**Student:** Spin–orbit coupling mixes spin up with spin down, and strain acts on the orbit. Why shouldn't a phonon flip the spin of a bound electron with an amplitude independent of the magnetic field?

**Lecturer:** Because of time reversal. Here are the premises. One electron, with no nuclear spin coupled to it, has the Hamiltonian

$$H=H_0+H_Z+V,\qquad V=\sum_{ij}D_{ij}\,\varepsilon_{ij}.$$

Time reversal $\Theta$ is antiunitary, $\langle\Theta a|\Theta b\rangle=\langle b|a\rangle$, and $\Theta^2=-1$ for one electron. The term $H_0$ contains the binding potential and the spin–orbit coupling, and it is time-even: it commutes with $\Theta$. So do the Hermitian, field-independent operators $D_{ij}$, which couple the electron to the symmetric strain tensor $\varepsilon_{ij}$. The Zeeman term $H_Z$ is time-odd and proportional to the magnitude $B$ of a field along a fixed unit vector $\mathbf b$.

The ground level of $H_0$ is a single doublet at zero energy. The other levels have energies $E_m$ large compared with $k_BT$ and with the matrix elements of $H_Z$.

**Student:** Which of those premises forbids a matrix element?

**Lecturer:** Take a Hermitian operator $O$ with $\Theta O\Theta^{-1}=\eta O$, where $\eta=\pm1$, and a normalised state $\psi$ of the doublet. Use antiunitarity, then $\Theta^2=-1$ with the parity $\eta$, then Hermiticity:

$$\langle\Theta\psi|O\psi\rangle=\langle\Theta O\psi|\Theta^2\psi\rangle=-\eta\langle O\Theta\psi|\psi\rangle=-\eta\langle\Theta\psi|O\psi\rangle. \tag{1}$$

For the diagonal elements,

$$\langle\Theta\psi|O\Theta\psi\rangle=\eta\langle\Theta\psi|\Theta O\psi\rangle=\eta\langle\psi|O\psi\rangle. \tag{2}$$

For $\eta=+1$ the element in (1) equals its own negative and vanishes. With $O=1$ this shows that $\psi$ and $\Theta\psi$ are orthogonal; having the same energy, they span the Kramers doublet. With $O=V$ the off-diagonal element vanishes, and by (2) the diagonal elements share one value $V_0$. If $P$ projects on the doublet,

$$PVP=V_0P. \tag{3}$$

That is the Van Vleck cancellation.

**Student:** Couldn't I evade it with another basis, or with stronger spin–orbit coupling?

**Lecturer:** A multiple of the identity is the same in every basis. The strength of the spin–orbit coupling did not enter the proof. At $B=0$, to first order in strain, the two states shift together and are not connected.

**Student:** Then a field splits them, but the matrix element is still zero.

**Lecturer:** The field also changes the states. By (2) with $\eta=-1$, the operator $PH_ZP$ is traceless, so its eigenvalues are $\pm E_Z/2$ with

$$E_Z=g\mu_BB=\hbar\omega_Z.$$

This defines $g$ for the direction $\mathbf b$, and we take $g>0$. Call the eigenstates $|+\rangle$ and $|-\rangle$. Since $PH_ZP$ is time-odd, $\Theta$ turns one into the other, up to a phase.

First-order perturbation theory adds $-RH_Z|\pm\rangle$ to these states, where $R=\sum_m P_m/E_m$ and $P_m$ projects on the excited level $m$. A first-order correction inside the doublet keeps the two in-doublet parts orthogonal to that order, so by (3) it contributes nothing. The element of $V$ between the corrected states is therefore

$$M=\langle-|W|+\rangle+O(B^2),\qquad W=-P\,(VRH_Z+H_ZRV)\,P. \tag{4}$$

**Student:** You have two terms there. Why don't they cancel as well?

**Lecturer:** Because $V$, $R$ and $P$ are time-even while $H_Z$ is time-odd, the Hermitian operator $W$ has $\eta=-1$. Equation (1) then says that the element equals itself, which is no constraint. As $W$ is linear in both field and strain, the leading amplitude is

$$M=B\sum_{ij}A_{ij}\,\varepsilon_{ij}, \tag{5}$$

with coefficients $A_{ij}$ that depend on $\mathbf b$ but not on $B$. Time reversal allows them to be nonzero, and I will calculate them in a model.

**Student:** Squaring gives $B^2$, far from $B^5$. And a phonon is not a static strain.

**Lecturer:** Equation (3) holds for each electronic operator $D_{ij}$ separately, so it survives when the strain becomes a phonon operator. Take a crystal of density $\rho$ and volume $L^3$. Its acoustic branches $\lambda$ have wave vector $\mathbf q=q\mathbf n$, unit polarisation $\mathbf p$ and frequency $\omega=v_\lambda(\mathbf n)\,q$. Assume long waves, $qr_0\ll1$, where $r_0$ is the radius of the bound state, so that the strain is uniform across the electron. Differentiating the quantised displacement gives, at the electron's position,

$$\varepsilon_{ij}=\sum_{\mathbf q\lambda}iq\sqrt{\frac{\hbar}{2\rho L^3\omega}}\;s_{ij}\,\bigl(c_{\mathbf q\lambda}-c_{\mathbf q\lambda}^\dagger\bigr),\qquad s_{ij}=\tfrac12(n_ip_j+n_jp_i),$$

where $c^\dagger$ creates a phonon. Write $a_\lambda(\mathbf n)=\sum_{ij}A_{ij}s_{ij}$.

The direct process is the emission or absorption of one phonon of energy $E_Z$. Assume coupling weak enough for Fermi's golden rule, and phonons held in equilibrium, with occupation $N=1/(e^y-1)$ at that energy, where $y=E_Z/k_BT$. The emission rate is

$$\Gamma_\downarrow=\frac{2\pi}{\hbar}\sum_\lambda\int\frac{L^3\,d^3q}{(2\pi)^3}\,\frac{\hbar q^2}{2\rho L^3\omega}\,B^2|a_\lambda|^2\,(N+1)\,\delta(E_Z-\hbar\omega).$$

At fixed direction the radial integral is

$$\int_0^\infty\frac{q^4}{v_\lambda q}\,\delta(E_Z-\hbar v_\lambda q)\,dq=\frac{\omega_Z^3}{\hbar v_\lambda^5}.$$

The solid angle supplies $4\pi$ times an average over directions, written $\langle\cdots\rangle_{\mathbf n}$. Absorption has the same squared amplitude, with $N$ in place of $N+1$. Hence

$$\Gamma_\downarrow=\Gamma_0(N+1),\qquad\Gamma_\uparrow=\Gamma_0N,\qquad\Gamma_0=\frac{B^2\omega_Z^3}{2\pi\rho\hbar}\sum_\lambda\left\langle\frac{|a_\lambda|^2}{v_\lambda^5}\right\rangle_{\mathbf n}. \tag{6}$$

So $\Gamma_0\propto B^5$. Two powers come from the squared amplitude, one from the squared strain per phonon, $q^2/\omega$, and two from the density of phonon modes.

**Student:** You have two rates. Which one is $1/T_1$?

**Lecturer:** Their sum. The population $f$ of the upper state obeys $\dot f=-\Gamma_\downarrow f+\Gamma_\uparrow(1-f)$, so a departure from equilibrium decays at the rate

$$\frac1{T_1}=\Gamma_0(2N+1)=\Gamma_0\coth\frac{E_Z}{2k_BT}. \tag{7}$$

The hyperbolic cotangent tends to 1 for large $y$ and behaves as $2/y$ for small $y$. Provided $\Gamma_0$ does not vanish,

$$\frac1{T_1}\propto B^5\quad(k_BT\ll E_Z),\qquad\frac1{T_1}\propto B^4T\quad(k_BT\gg E_Z). \tag{8}$$

**Student:** How can heating remove a power of the field?

**Lecturer:** For $k_BT\gg E_Z$ the resonant modes hold $N\approx k_BT/E_Z$ phonons each, and raising the field moves the resonance to modes that are less occupied. Differentiating (7) at fixed temperature gives the exponent throughout the crossover:

$$\frac{\partial\ln(1/T_1)}{\partial\ln B}=5-\frac{y}{\sinh y}. \tag{9}$$

**Student:** All of this is empty if the $A_{ij}$ vanish. Show me a donor for which they don't.

**Lecturer:** Assume a model donor with six valleys, a pair on each cube axis, where strain and field act equally on both members of a pair. The symmetric combinations of the pairs, $|j\rangle$ with $j=x,y,z$, are then not coupled to the antisymmetric ones, which we take to be excited states and drop. The ground orbital is $|0\rangle=(|x\rangle+|y\rangle+|z\rangle)/\sqrt3$, and

$$H_0=\Delta\,\bigl(1-|0\rangle\langle0|\bigr),\qquad V=\Xi\sum_j\varepsilon_{jj}\,|j\rangle\langle j|,$$

$$H_Z=\frac{\mu_BB}{2}\sum_j|j\rangle\langle j|\,\Bigl[g\,\mathbf b\cdot\boldsymbol\sigma+\delta g\,\bigl(b_j\sigma_j-\tfrac13\mathbf b\cdot\boldsymbol\sigma\bigr)\Bigr].$$

The $\sigma_j$ are Pauli matrices. The assumed parameters are the valley–orbit gap $\Delta$, the deformation potential $\Xi$, the mean $g$ factor and the difference $\delta g$ between its values along and across a valley axis. Spin–orbit coupling is represented by $\delta g$.

In the ground orbital the $\delta g$ term averages to zero, so $|\pm\rangle$ have spin along $\pm\mathbf b$. Here $R=(1-P)/\Delta$, and both $V$ and $H_Z$ are diagonal in $j$. With a bar for the mean over the three values of $j$, equation (4) becomes

$$W=-\frac2\Delta\bigl(\overline{VH_Z}-\overline V\;\overline{H_Z}\bigr)=-\kappa E_Z\sum_je_jb_j\sigma_j,\qquad\kappa=\frac{\delta g\,\Xi}{3g\Delta},$$

where $e_j=\varepsilon_{jj}-\tfrac13\operatorname{tr}\varepsilon$. The spin is flipped by the part of the vector with components $e_jb_j$ that is perpendicular to $\mathbf b$. Using $\sum_jb_j^2=1$,

$$|M|^2=\kappa^2E_Z^2\Bigl[\sum_je_j^2b_j^2-\Bigl(\sum_je_jb_j^2\Bigr)^2\Bigr]=\kappa^2E_Z^2\sum_{i<j}b_i^2b_j^2\,(\varepsilon_{ii}-\varepsilon_{jj})^2. \tag{10}$$

The amplitude is linear in $B$, as (5) requires.

**Student:** You still owe me the average over phonon directions.

**Lecturer:** Assume an elastically isotropic medium with longitudinal and transverse speeds $v_l$ and $v_t$. Since $s_{jj}=n_jp_j$, each pair of axes in (10) needs the same average, that of $(n_xp_x-n_yp_y)^2$.

For the longitudinal branch $\mathbf p=\mathbf n$. The sphere averages $\langle n_x^4\rangle_{\mathbf n}=1/5$ and $\langle n_x^2n_y^2\rangle_{\mathbf n}=1/15$ give $2/5-2/15=4/15$. For all three branches together, completeness, $\sum_\lambda p_ip_j=\delta_{ij}$, gives $\langle n_x^2+n_y^2\rangle_{\mathbf n}=2/3$. That leaves $2/5$ for the two transverse branches, and (6) becomes

$$\Gamma_0=\frac{\hbar\,\omega_Z^5\,\kappa^2F}{5\pi\rho}\left(\frac1{v_t^5}+\frac2{3v_l^5}\right),\qquad F=b_x^2b_y^2+b_y^2b_z^2+b_z^2b_x^2. \tag{11}$$

**Student:** That vanishes for a field along a cube axis.

**Lecturer:** It does, which is why (8) carries a proviso. With the field along $z$, the whole model Hamiltonian commutes with $\sigma_z$, so the spin cannot flip. Along $[111]$, by contrast, $F=1/3$.

**Student:** Then take an arsenic donor in silicon at 0.3 T along $[111]$ and 1.5 K. Isn't that cold enough for the $B^5$ law?

**Lecturer:** We represent that donor by the model, with assumed values $g$ = 2, $\delta g$ = 0.001, $\Xi$ = 10 eV, $\Delta$ = 20 meV, $r_0$ = 2 nm and $\rho$ = 2300 kg/m³. The resulting time is therefore the model's.

The compiled elastic constants of silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa, which we assume to hold at this temperature. We define the isotropic medium by their Voigt averages,

$$\rho v_l^2=\frac{3C_{11}+2C_{12}+4C_{44}}5,\qquad\rho v_t^2=\frac{C_{11}-C_{12}+3C_{44}}5,$$

which give $v_l$ = 9050 m/s and $v_t$ = 5440 m/s.

The splitting is $E_Z$ = 0.0347 meV, against $k_BT$ = 0.129 meV. The ratios that our premises require to be small are $E_Z/\Delta$ = 0.0017, $k_BT/\Delta$ = 0.0065 and, for the shorter, transverse wave, $qr_0$ = 0.019.

With $\kappa$ = 0.0833, equation (11) gives $\Gamma_0$ = 6.11 × 10⁻⁷ s⁻¹. At $y$ = 0.269 the thermal factor in (7) is 7.49, so the direct-process relaxation time is $T_1$ = 2.2 × 10⁵ s. The rate exceeds its high-temperature form $2\Gamma_0/y$ by 0.60 percent, and the field exponent (9) is 4.01. At this field and temperature the model donor is on the $B^4T$ side of the crossover.

The rate $1/T_1$ of the model donor is plotted against the field along $[111]$ at $T$ = 1.5 K, together with its two limiting forms (8). It follows $2\Gamma_0/y\propto B^4T$ at low field and approaches $\Gamma_0\propto B^5$ only beyond $B$ = 2.2 T, where $E_Z=2k_BT$ and the two lines cross. There $qr_0$ is already 0.14, and it grows in proportion to $B$, so the long-wave assumption becomes less accurate toward the right of the plot.

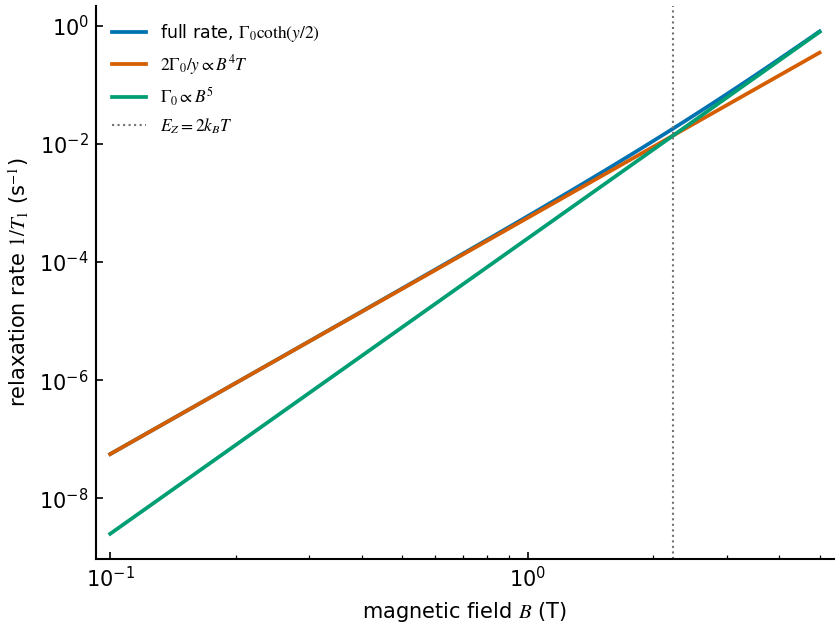

